# Roughness partition and linewidth variation of a finite line

## Statement

Let $w(x)$ be the width of a resist line at position $x$, free of measurement noise, and let $\langle\cdot\rangle$ denote the average over an ensemble of lines. The width is taken to be a stationary random process with mean $w_0$. Its fluctuation $\delta(x)=w(x)-w_0$ has the covariance

$$\langle\delta(x)\,\delta(y)\rangle=S^2e^{-|x-y|/\xi},\tag{1}$$

where $S^2$ is the variance at a point and $\xi$ is the correlation length.

A single line of length $L$ has a mean width $w_0+\bar\delta$ and a variance $s^2$ about its own mean:

$$\bar\delta=\frac1L\int_0^L\delta\,dx,\qquad s^2=\frac1L\int_0^L(\delta-\bar\delta)^2\,dx.$$

Define $V=\langle\bar\delta^2\rangle$ and $W=\langle s^2\rangle$. Then $\sqrt V$ is the line-to-line variation of the mean width, and $\sqrt W$ is the root-mean-square line-width roughness within a line. Both are quoted as one standard deviation.

**Linewidth variation.** With $\lambda=L/\xi$,

$$V=S^2g(\lambda),\qquad g(\lambda)=\frac2\lambda\left[1-\frac{1-e^{-\lambda}}{\lambda}\right].\tag{2}$$

**Partition.** For every length $L$,

$$V+W=S^2.\tag{3}$$

**Discrete model.** Divide the line into $N$ cells of length $a=L/N$ and place one site at the centre of each. Neighbouring sites then have the correlation coefficient $r=e^{-a/\xi}$. Replace the integrals by averages over the sites, with divisor $N$ in both. The resulting variances obey $V_N+W_N=S^2$, with $V_N=S^2g_N$ and

$$g_N=\frac{1+r}{N(1-r)}-\frac{2r\,(1-r^N)}{N^2(1-r)^2}.\tag{4}$$

At fixed $\lambda$, $g_N$ exceeds $g$ for every finite $N$ and tends to $g$ as $N\to\infty$.

## The two-site model

A single site has $s^2=0$, so two sites form the smallest model in which both parts of the variance appear. The fluctuations $\delta_1,\delta_2$ have the covariance matrix

$$C=S^2\begin{pmatrix}1&r\\ r&1\end{pmatrix},\qquad r=e^{-\lambda/2}.$$

It is diagonalised by the two modes

$$q_\pm=\frac{\delta_1\pm\delta_2}{\sqrt2},\qquad \langle q_\pm^2\rangle=S^2(1\pm r),\qquad\langle q_+q_-\rangle=0.$$

The even mode widens or narrows the line as a whole, and the odd mode changes its shape at fixed mean width. The mean and the within-line variance each contain one mode:

$$\bar\delta=\frac{\delta_1+\delta_2}{2}=\frac{q_+}{\sqrt2},\qquad s^2=\frac{(\delta_1-\delta_2)^2}{4}=\frac{q_-^2}{2}.$$

Averaging over the ensemble gives

$$V_2=S^2\,\frac{1+r}{2},\qquad W_2=S^2\,\frac{1-r}{2}.\tag{5}$$

The correlation cancels in the sum, which is $S^2$. The partition is thus the invariance of the trace of $C$ under the rotation from sites to modes: $V_2+W_2=\tfrac12\operatorname{tr}C$. For $r\to1$ all the variance lies in the mean width, and for $r\to0$ it is shared equally.

## Proof for N sites

Expanding the square in the definition of $s^2$ gives, for each individual line,

$$\bar\delta^2+s^2=\frac1N\sum_{i=1}^N\delta_i^2.\tag{6}$$

Each term $\delta_i^2$ has expectation $S^2$, so $V_N+W_N=S^2$. This step uses the common mean and variance of the sites. It requires neither a Gaussian distribution nor a particular form of the correlation.

The covariance enters through the size of $V_N$. By (1), sites $k$ cells apart have covariance $S^2r^k$, and there are $N-k$ such pairs. Hence

$$g_N=\frac1{N^2}\sum_{i,j=1}^N r^{|i-j|}=\frac{N+2T}{N^2},\qquad T=\sum_{k=1}^{N-1}(N-k)\,r^k.$$

Subtracting $rT$ from $T$ leaves a geometric series:

$$(1-r)\,T=Nr-\sum_{k=1}^Nr^k=Nr-\frac{r\,(1-r^N)}{1-r}.$$

Substituting this $T$ gives (4). For $N=2$ it reduces to (5), and for $N=3$ it gives $g_3=(3+4r+2r^2)/9$. Since $T\ge0$, the fraction $g_N$ is at least $1/N$.

## Proof for the continuous line

The covariance (1) is bounded and continuous, so ensemble averages may be taken inside the integrals. Pairs of points with separation $u=|x-y|$ carry the weight $2(L-u)\,du/L^2$, and therefore

$$V=\frac{2S^2}{L^2}\int_0^L(L-u)\,e^{-u/\xi}\,du=\frac{2S^2}{L^2}\left[L\xi-\xi^2\left(1-e^{-L/\xi}\right)\right].$$

This is (2).

The within-line variance can be found independently from the two-site model. Expanding the square verifies the identity

$$s^2=\frac1{2L^2}\int_0^L\!\!\int_0^L[\delta(x)-\delta(y)]^2\,dx\,dy.$$

By (5), a pair with separation $u$ has the mean squared difference $4W_2=2S^2(1-e^{-u/\xi})$. Thus $W$ is twice the average of $W_2$ over all pairs of points on the line:

$$W=\frac{2S^2}{L^2}\int_0^L(L-u)\left(1-e^{-u/\xi}\right)du=S^2\,[1-g(\lambda)].$$

Adding $V$ proves (3).

The substitution $u=Lt$ gives $g=2\int_0^1(1-t)\,e^{-\lambda t}\,dt$, which decreases strictly with $\lambda$. For short lines $g=1-\lambda/3+O(\lambda^2)$. For long lines $\lambda g\to2$, so $V$ approaches $2S^2\xi/L$, the variance of the mean of $L/(2\xi)$ independent widths. In the same limit the ensemble average $W=\langle s^2\rangle$ tends to $S^2$.

## Comparison of the model with the general result

Put $\eta=a/\xi=\lambda/N$, so that $r=e^{-\eta}$ and $r^N=e^{-\lambda}$. Equation (4) becomes

$$g_N=\frac2\lambda\,A-\frac{2\,(1-e^{-\lambda})}{\lambda^2}\,B,\qquad A=\frac\eta2\coth\frac\eta2,\qquad B=\left[\frac{\eta/2}{\sinh(\eta/2)}\right]^2.$$

Setting $A=B=1$ gives (2). Because $\tanh z<z<\sinh z$ for $z>0$, one has $A>1$ and $B<1$, and both inequalities raise $g_N$ above $g$. The cell-centred sites of this model therefore assign too much variance to the mean width and too little, by the same amount, to the roughness.

The expansions $A=1+\eta^2/12+O(\eta^4)$ and $B=1-\eta^2/12+O(\eta^4)$ give, at fixed $\lambda$,

$$g_N-g=\frac{\eta^2}{6}\left[\frac1\lambda+\frac{1-e^{-\lambda}}{\lambda^2}\right]+O(\eta^4).\tag{7}$$

This proves the convergence stated above.

## Numbers for a metrology line

Consider a model line in EUV resist of length $L$ = 2000 nm, with the assumed parameters $S$ = 1.5 nm and $\xi$ = 20 nm. All values below belong to this model. Here $\lambda$ = 100, and the variance to be shared is $S^2$ = 2.2500 nm².

| Sites $N$ | Spacing $a$ (nm) | Fraction in the mean | $V_N$ (nm²) | $W_N$ (nm²) |
|---|---|---|---|---|
| 2 | 1000 | 0.50000 | 1.1250 | 1.1250 |
| 3 | 667 | 0.33333 | 0.7500 | 1.5000 |
| 20 | 100 | 0.05064 | 0.1139 | 2.1361 |
| 100 | 20 | 0.02146 | 0.0483 | 2.2017 |
| 400 | 5 | 0.01991 | 0.0448 | 2.2052 |
| continuous | 0 | 0.01980 | 0.0445 | 2.2054 |

In every row the last two columns add to $S^2$. With two or three sites the spacing is many correlation lengths, and $g_N$ equals its lower bound $1/N$ to the figures shown. With 400 sites the excess $g_N-g$ is 1.051 × 10⁻⁴, and the leading term of (7) gives 1.052 × 10⁻⁴.

The continuous line has a linewidth variation $\sqrt V$ = 0.211 nm and a roughness $\sqrt W$ = 1.485 nm. Because the two add in quadrature, the roughness lies just 0.995 % below $S$, while the mean width varies by 14.1 % of $S$.

For a short segment of the same line, of length $\ell$ = 40 nm, the two sites are correlated with $r$ = 0.368. Equation (5) gives $V_2$ = 1.539 nm² and $W_2$ = 0.711 nm². Equations (2) and (3) give $V$ = 1.277 nm² and $W$ = 0.973 nm². The ratio $V_2/V$ is 1.20 for the segment and 25.3 for the full line. The same width process thus puts more than half of its variance into the mean width of the short segment, and 1.98 % into the mean width of the full line.

Each discrete fraction $g_N$ levels off at $1/N$ once the spacing exceeds a few correlation lengths, while the continuous fraction $g$ keeps falling as $2/\lambda$. The figure shows this against $\lambda=L/\xi$ for $N$ = 2, 20 and 100, together with the roughness fraction $1-g$, which rises towards 1. The vertical lines mark the short segment, $\lambda$ = 2, where the two parts of the variance are comparable, and the full line, $\lambda$ = 100, where nearly all of it is roughness.

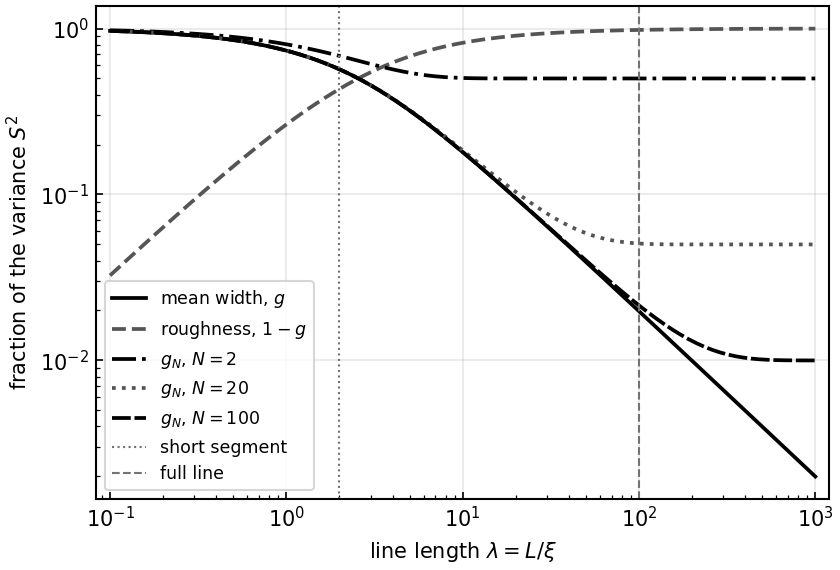

